Squeeze electrons into a narrow, clean strip and they travel in lanes, each a standing-wave pattern across the width. A lane opens once the electrons have enough energy for it, and every open lane adds the same amount to the conductance. Raise the electrons' energy in the cold and the conductance climbs a staircase, with flat treads between one opening and the next. Warm the strip and the treads tilt until the staircase is a ramp.

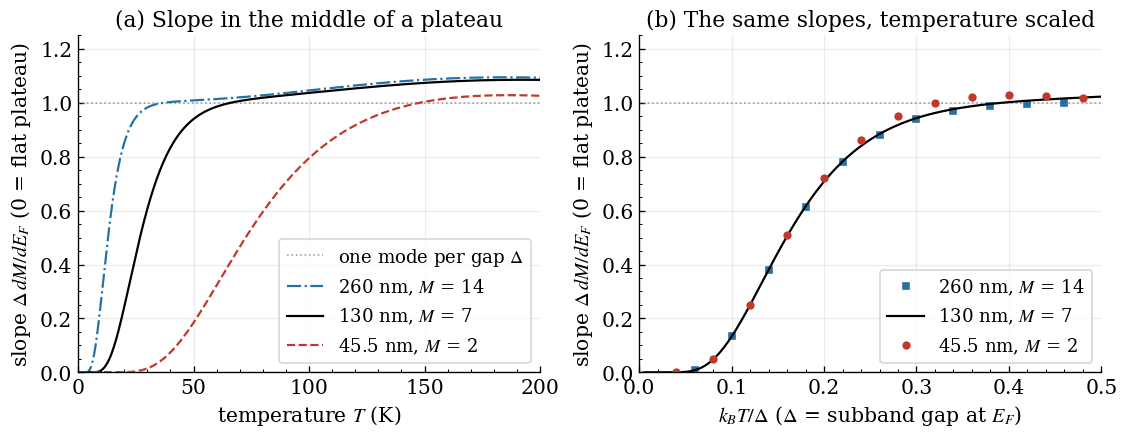

The curves are calculated for three ideal strips with hard walls and light electrons (0.023 of the free mass). Each shows the tilt in the middle of a tread: the change in the average number of open lanes $M$ as the filling energy $E_F$ rises, multiplied by the energy gap $\Delta$ between the two nearest openings. Zero is a flat tread; one is a ramp that gains one lane per gap. The legend gives the number of lanes open in the cold.

Nothing in this model collides. Every open lane transmits perfectly at any temperature, yet the treads still vanish. The reason is that warm electrons don't share one sharp energy. Their energies blur around $E_F$ over a range set by $k_BT$, Boltzmann's constant times temperature. In mid-tread, the nearest openings lie $\Delta/2$ above and $\Delta/2$ below. While the blur is narrow, almost no electron notices either of them.

"Almost" can be calculated. Well below the ramp, each of the two openings adds about $(\Delta/k_BT)\,e^{-\Delta/2k_BT}$ to the tilt. For $k_BT=0.1\,\Delta$, that is $10\,e^{-5}\approx0.067$, or about 0.13 for the pair. Check it against the black curve in panel (b). Then move right to 0.2 on the same axis: the blur is still only a fifth of the gap, but see how much of the flatness is left.

Panel (b) also shows that the three strips follow nearly the same path once temperature is measured against the gap. So a strip's width matters mainly through $\Delta$, and panel (a) reveals how. Follow the height 0.5 from left to right. The blue curve crosses it at about 13 K. Read off where the red one does, and divide: the ratio is close to that of the widths, $260/45.5\approx5.7$.

That simple proportion hides two competing effects. For a given lane number, the energy gaps shrink as the *square* of the width. But a wider strip also holds more lanes at the same filling energy, here a little over 50 meV in all three, and the gaps grow towards higher lane numbers. One factor of width cancels. Halve the width at a fixed energy, and with several lanes still open, the treads survive to roughly twice the temperature, as the blue and black curves show.

The calculation behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
